# Corner, curvature and hole terms of the one-particle partition function: worked solution

**Problem.** A circular corral of Fe atoms on Cu(111) has the radius $R$ = 7.1 nm. Model it as a flat disc with an impenetrable wall, holding one particle with a parabolic dispersion and an assumed effective mass of 0.4 $m_e$.

- (a) Sum the partition function of a single ladder of box levels.
- (b) Build from it the square and the half square, and identify the corner terms.
- (c) Find the curvature term of the disc.
- (d) Find the effect of a hole, and the curvature term of a ball.
- (e) Evaluate the level sums of the model corral and compare them with the general expansion.

## Conventions and the general statement

The Hamiltonian is $-\hbar^2\nabla^2/2m$, and the wave function vanishes on the wall (Dirichlet condition). Energies are measured from the floor of the box, and spin is not counted. The partition function, or heat trace, and the thermal wavelength are

$$q=\sum_i e^{-E_i/k_BT},\qquad \Lambda=\sqrt{\frac{2\pi\hbar^2}{mk_BT}} .$$

A level of wave number $k$ therefore has the weight $\exp(-k^2\Lambda^2/4\pi)$.

Take a bounded plane domain of area $A$ and perimeter $P$, whose boundary consists of smooth arcs meeting at interior angles $0<\theta_i<2\pi$. The expansion of Kac and of Balian and Bloch states that, as $\Lambda\to0$,

$$q=\frac{A}{\Lambda^2}-\frac{P}{4\Lambda}+C+o(1),\qquad C=\frac1{12\pi}\int\kappa\,ds+\sum_i c(\theta_i),\qquad c(\theta)=\frac{\pi^2-\theta^2}{24\pi\theta}. \tag{1}$$

The curvature $\kappa$ is positive where the domain is convex and negative on the rim of a circular hole. For a connected domain with a smooth boundary and $n_h$ holes, the Gauss–Bonnet theorem gives $\int\kappa\,ds=2\pi(1-n_h)$, so that $C=(1-n_h)/6$.

For a body of volume $V$ with a smooth surface of area $S$ and principal curvatures $\kappa_1,\kappa_2$, signed in the same way,

$$q=\frac{V}{\Lambda^3}-\frac{S}{4\Lambda^2}+\frac1{12\pi\Lambda}\int(\kappa_1+\kappa_2)\,dS+O(1). \tag{2}$$

For smooth boundaries both expansions continue as asymptotic series in integer powers of $\Lambda$. Parts (c) and (d) use the existence of these series and compute the coefficients independently.

## (a) One ladder of levels

An interval of length $L$ has $k=n\pi/L$ with $n=1,2,\dots$ With $x=L/\Lambda$ its partition function is

$$z(x)=\sum_{n\ge1}e^{-\pi n^2/4x^2}.$$

Poisson's summation formula for a Gaussian gives

$$1+2z(x)=\sum_{n=-\infty}^{\infty}e^{-\pi n^2/4x^2}=2x\sum_{p=-\infty}^{\infty}e^{-4\pi p^2x^2}.$$

Separating the term $p=0$ yields an identity that holds at every temperature:

$$z(x)=x-\frac12+r(x),\qquad r(x)=2x\sum_{p\ge1}e^{-4\pi p^2x^2}. \tag{3}$$

The remainder $r$ falls faster than any power of $\Lambda/L$. The power series of $z$ thus ends after two terms: the classical value $L/\Lambda$, and $-1/4$ for each end of the interval.

## (b) The smallest models with corners

**Square.** Two independent ladders give $q=z^2$, or

$$q_{\rm sq}=x^2-x+\frac14+\delta_{\rm sq},\qquad \delta_{\rm sq}=(2x-1)\,r(x)+r(x)^2. \tag{4}$$

With $A=L^2$ and $P=4L$, the first two terms are $A/\Lambda^2$ and $-P/4\Lambda$. The sides are straight, so the constant belongs to the four corners, $1/16$ to each. Equation (1) gives the same value:

$$c(\pi/2)=\frac{3\pi^2/4}{12\pi^2}=\frac1{16}.$$

**Half square.** Cut the square along a diagonal. An eigenfunction of the square that is odd under reflection in this diagonal vanishes on it. Conversely, each eigenfunction of the triangle extends to an odd eigenfunction of the square. The triangle therefore has one state for each pair $n_1>n_2\ge1$.

The pairs with $n_1=n_2$ contribute $z(x/\sqrt2)$ to the sum for the square. Removing them and halving the rest gives $q_{\rm tr}=\tfrac12[z(x)^2-z(x/\sqrt2)]$. By (3),

$$q_{\rm tr}=\frac{x^2}{2}-\frac{2+\sqrt2}{4}\,x+\frac38+\delta_{\rm tr},\qquad \delta_{\rm tr}=\frac12\left[(2x-1)\,r(x)+r(x)^2-r(x/\sqrt2)\right]. \tag{5}$$

The first two terms agree with $A=L^2/2$ and $P=(2+\sqrt2)L$. Subtracting $1/16$ for the right angle leaves $5/32$ for each acute corner, and (1) gives

$$c(\pi/4)=\frac{15\pi^2/16}{6\pi^2}=\frac5{32}.$$

In both polygons the three terms of (1) are the complete power series, because the remainders are built from $r$.

## (c) The disc

The levels are $E=\hbar^2j_{\nu n}^2/2mR^2$, where $j_{\nu n}$ is the $n$th positive zero of the Bessel function $J_\nu$. Here $\nu=|\ell|$, and the angular quantum number $\ell$ runs over all integers. Hence

$$q=\sum_{\ell,n}e^{-tj_{\nu n}^2},\qquad t=\frac{\Lambda^2}{4\pi R^2}.$$

**Step 1: transform the sum.** For $s>0$ define

$$G(s)=\int_0^\infty t\,e^{-s^2t}q(t)\,dt=\sum_{\ell,n}\frac1{(j_{\nu n}^2+s^2)^2}.$$

By Watson's lemma, the terms of $q$ at small $t$ determine those of $G$ at large $s$ through

$$t^{\,p}\ \longleftrightarrow\ \frac{\Gamma(p+2)}{s^{2p+4}},\qquad p>-2. \tag{6}$$

**Step 2: sum over $n$.** The modified Bessel function has the product form $I_\nu(s)\propto s^\nu\prod_n(1+s^2/j_{\nu n}^2)$. Its logarithmic derivative $y=sI_\nu'/I_\nu$ is therefore $\nu+2s^2\sum_n(j_{\nu n}^2+s^2)^{-1}$. One more derivative gives

$$f(\nu,s)\equiv\sum_n\frac1{(j_{\nu n}^2+s^2)^2}=-\frac1{2s}\frac{\partial}{\partial s}\,\frac{y-\nu}{2s^2}. \tag{7}$$

**Step 3: expand $y$.** Bessel's equation becomes the Riccati equation

$$s\,y'+y^2=\rho^2,\qquad \rho=\sqrt{\nu^2+s^2}.$$

Debye's expansion, which is uniform in $\nu$, is $y=y_0+y_1+\dots$ with $y_k$ of order $\rho^{1-k}$. Since $I_\nu$ grows with $s$, the leading term is $y_0=+\rho$. The next orders obey

$$2\rho y_1=-sy_0',\qquad 2\rho y_2=-sy_1'-y_1^2,\qquad 2\rho y_3=-sy_2'-2y_1y_2 .$$

Inserting each $y_k$ in (7), with $-\nu$ assigned to $y_0$, gives the terms $f_k$ of $f$.

| $k$ | $y_k$ | $f_k$ | $2\int_0^\infty f_k\,d\nu$ |
|---|---|---|---|
| 0 | $\rho$ | $\dfrac1{4\rho(\rho+\nu)^2}$ | $\dfrac1{4s^2}$ |
| 1 | $-\dfrac{s^2}{2\rho^2}$ | $-\dfrac1{4\rho^4}$ | $-\dfrac{\pi}{8s^3}$ |
| 2 | $\dfrac{s^2(4\nu^2-s^2)}{8\rho^5}$ | $\dfrac{22\nu^2-3s^2}{32\rho^7}$ | $\dfrac1{12s^4}$ |
| 3 | $-\dfrac{s^2(4\nu^4-10\nu^2s^2+s^4)}{8\rho^8}$ | $\dfrac{-13\nu^4+16\nu^2s^2-s^4}{8\rho^{10}}$ | $\dfrac{3\pi}{512s^5}$ |

**Step 4: sum over $\ell$.** The Euler–Maclaurin formula reads

$$\sum_{\ell=-\infty}^{\infty}f(|\ell|,s)=2\int_0^\infty f\,d\nu-\frac16\,\partial_\nu f(0,s)+\dots,$$

where the further terms contain higher odd derivatives at $\nu=0$. The functions $f_1,f_2,f_3$ are even in $\nu$ and give no such terms. The leading function can be written

$$f_0=\frac{\rho^2+\nu^2}{4\rho s^4}-\frac{\nu}{2s^4},$$

and its odd part adds $1/(12s^4)$. This equals the contribution of $f_2$, so that

$$G=\frac1{4s^2}-\frac{\pi}{8s^3}+\frac1{6s^4}+\frac{3\pi}{512s^5}+O(s^{-6}).$$

**Step 5: read off $q$.** Rule (6) gives

$$q=\frac1{4t}-\frac{\sqrt\pi}{4\sqrt t}+\frac16+\frac{\sqrt{\pi t}}{128}+O(t),$$

or, in terms of the thermal wavelength,

$$\boxed{q_{\rm disc}=\frac{\pi R^2}{\Lambda^2}-\frac{\pi R}{2\Lambda}+\frac16+\frac{\Lambda}{256R}+O\!\left(\frac{\Lambda^2}{R^2}\right)} \tag{8}$$

The first three terms agree with (1) for $A=\pi R^2$, $P=2\pi R$ and $\kappa=1/R$. The fourth shows that the series of the disc continues beyond the constant.

The corner and curvature terms of (1) are consistent with each other. A regular polygon with $N$ corners has $\theta=\pi(1-2/N)$, and therefore

$$C=N\,c(\theta)=\frac{N-1}{6(N-2)}.$$

This is $1/4$ for the square and tends to the disc's $1/6$ as $N\to\infty$.

## (d) A hole, and three dimensions

**Annulus.** Add an inner wall of radius $a=\alpha R$, with $0<\alpha<1$. The radial eigenvalues now follow from the zeros, at imaginary $s$, of

$$I_\nu(s)K_\nu(\alpha s)-I_\nu(\alpha s)K_\nu(s),$$

where $K_\nu$ is the decaying modified Bessel function. This combination replaces $s^{-\nu}I_\nu(s)$ in Step 2. At large $s$ its second product is exponentially small relative to the first. Thus $y-\nu$ in (7) becomes $y(s)+\tilde y(\alpha s)$, with $\tilde y(s)=sK_\nu'/K_\nu$.

The function $\tilde y$ obeys the same Riccati equation but starts from $-\rho$. The recursion then gives $\tilde y=-y_0+y_1-y_2+y_3+\dots$ Subtracting $\nu$ from each of the two $y_0$ terms leaves their difference unchanged.

The inner wall therefore contributes the series (8), with $a$ in place of $R$ and with the parts from $f_0$ and $f_2$ reversed in sign. These parts are the area term and both halves of the constant:

$$q_{\rm ann}=\frac{\pi(R^2-a^2)}{\Lambda^2}-\frac{2\pi(R+a)}{4\Lambda}+\left(\frac16-\frac16\right)+O(\Lambda).$$

The constant vanishes whatever the radius of the hole, in agreement with $(1-n_h)/6$ for $n_h=1$.

**Ball.** The levels of a ball of radius $R$ are given by $j_{\nu n}$ with $\nu=\ell+\tfrac12$, $\ell=0,1,\dots$, and have the degeneracy $2\nu$. The same $f_k$ apply. The midpoint form of the Euler–Maclaurin formula gives

$$G=\int_0^\infty2\nu f\,d\nu+\frac1{24}\,\partial_\nu(2\nu f)\Big|_{\nu=0}+\dots$$

The integrals over $f_0,f_1,f_2$ are $1/(6s)$, $-1/(4s^2)$ and $7/(48s^3)$. The derivative term of $f_0$ adds $1/(48s^3)$, which makes the third term $1/(6s^3)$. By (6),

$$q_{\rm ball}=\frac1{6\sqrt\pi\,t^{3/2}}-\frac1{4t}+\frac1{3\sqrt{\pi t}}+O(1)=\frac{4\pi R^3}{3\Lambda^3}-\frac{\pi R^2}{\Lambda^2}+\frac{2R}{3\Lambda}+O(1).$$

The first two terms are $V/\Lambda^3$ and $-S/4\Lambda^2$. The third agrees with (2), since $\int(\kappa_1+\kappa_2)\,dS=(2/R)\,4\pi R^2=8\pi R$.

## (e) Numbers for the model corral

All values rest on the assumed mass and the impenetrable wall, and are those of the model. The energy scale is $\hbar^2/2mR^2$ = 1.89 meV. At 100 K the thermal wavelength is 11.8 nm, and $A/\Lambda^2$ = 1.1402. The four lowest levels are:

| $\nu,n$ | Degeneracy | $j_{\nu n}$ | $E$ (meV) | Contribution to $q$ at 100 K |
|---|---|---|---|---|
| 0, 1 | 1 | 2.405 | 10.9 | 0.2814 |
| 1, 1 | 2 | 3.832 | 27.7 | 0.0800 |
| 2, 1 | 2 | 5.136 | 49.8 | 0.0062 |
| 0, 2 | 1 | 5.520 | 57.6 | 0.0013 |

These four levels sum to 0.3688. The three terms of (1) give 0.3605.

The disc sums below include all zeros smaller than $J=15$. The Dirichlet heat kernel lies below the free one, so $q(t_0)\le1/(4t_0)$ for any $t_0>0$. For $t_0<t$, the omitted levels then contribute at most $e^{-(t-t_0)J^2}/(4t_0)$. With $t_0=1/J^2$ this bound is 1.1 × 10⁻⁵ at 300 K, and it is smaller at lower temperatures.

**Three shapes of equal area.** To isolate the constant, define from each level sum

$$C_{\rm eff}=q-\frac{A}{\Lambda^2}+\frac{P}{4\Lambda}.$$

The square and the half square with the area of the corral have $L$ = 12.6 nm and $L$ = 17.8 nm. At 100 K the results are:

| Shape | $P/4\Lambda$ | Level sum $q$ | $C_{\rm eff}$ | $C$ from (1) |
|---|---|---|---|---|
| Half square | 1.2889 | 0.2262 | 0.3750 | $3/8$ |
| Square | 1.0678 | 0.3224 | 0.2500 | $1/4$ |
| Disc | 0.9463 | 0.3691 | 0.1752 | $1/6$ |

The polygons differ from (1) by the remainders in (4) and (5): $\delta_{\rm sq}$ = 1.5 × 10⁻⁶ and $\delta_{\rm tr}$ = −6.4 × 10⁻⁷.

For the half square, the area and perimeter terms alone give the negative value -0.1488. Adding the corner terms gives 0.2262. The five lowest levels, with $n_1^2+n_2^2=5,10,13,17,20$, already sum to 0.2259.

**Approach of the disc to its constant.**

| $T$ (K) | $\Lambda$ (nm) | $A/\Lambda^2$ | $P/4\Lambda$ | Level sum $q$ | $C_{\rm eff}$ | $\frac16+\frac{\Lambda}{256R}$ |
|---|---|---|---|---|---|---|
| 100 | 11.8 | 1.1402 | 0.9463 | 0.3691 | 0.1752 | 0.1732 |
| 200 | 8.33 | 2.2803 | 1.3383 | 1.1142 | 0.1721 | 0.1713 |
| 300 | 6.80 | 3.4205 | 1.6390 | 1.9524 | 0.1710 | 0.1704 |

As the temperature rises, $C_{\rm eff}$ falls towards $1/6$. At each of the three temperatures the fourth term of (8) accounts for more than two thirds of the remaining difference.

The temperature runs up to 300 K in the plot, which shows $C_{\rm eff}$ for the three shapes of equal area, with $R$ = 7.1 nm and the mass 0.4 $m_e$ held fixed. At the lowest temperatures $\Lambda$ exceeds the size of the box, and the expansion (1) fails. On warming, the polygons settle quickly on $3/8$ and $1/4$, because their remainders fall faster than any power of $\Lambda$, whereas the disc passes through a maximum and approaches $1/6$ slowly from above, drawing close to $\frac16+\frac{\Lambda}{256R}$.

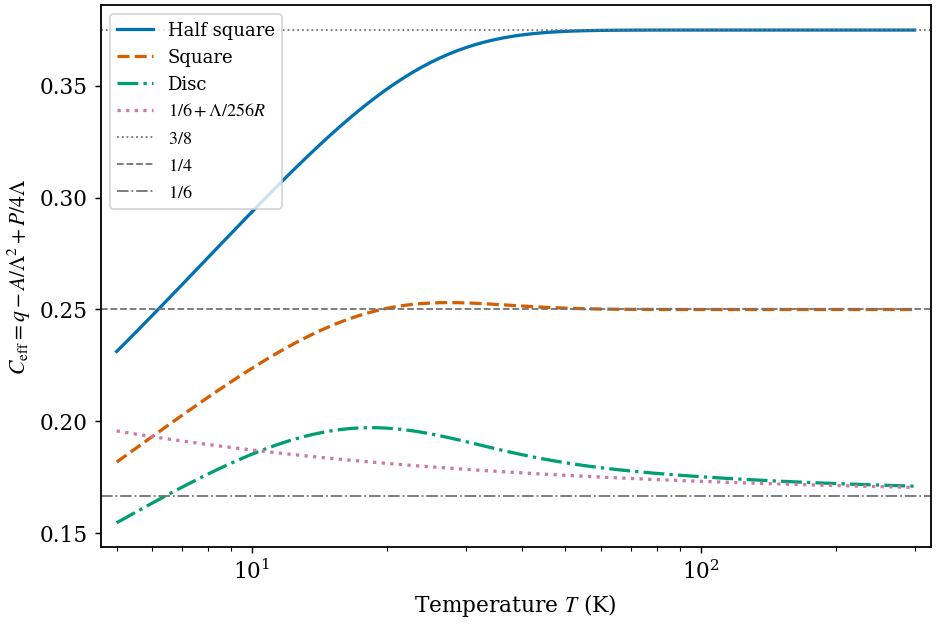

At 300 K the classical term $A/\Lambda^2$ exceeds the level sum by 75 %. With the perimeter term the result is too low by 8.8 %, and with the curvature term $1/6$ added it is too low by 0.22 %.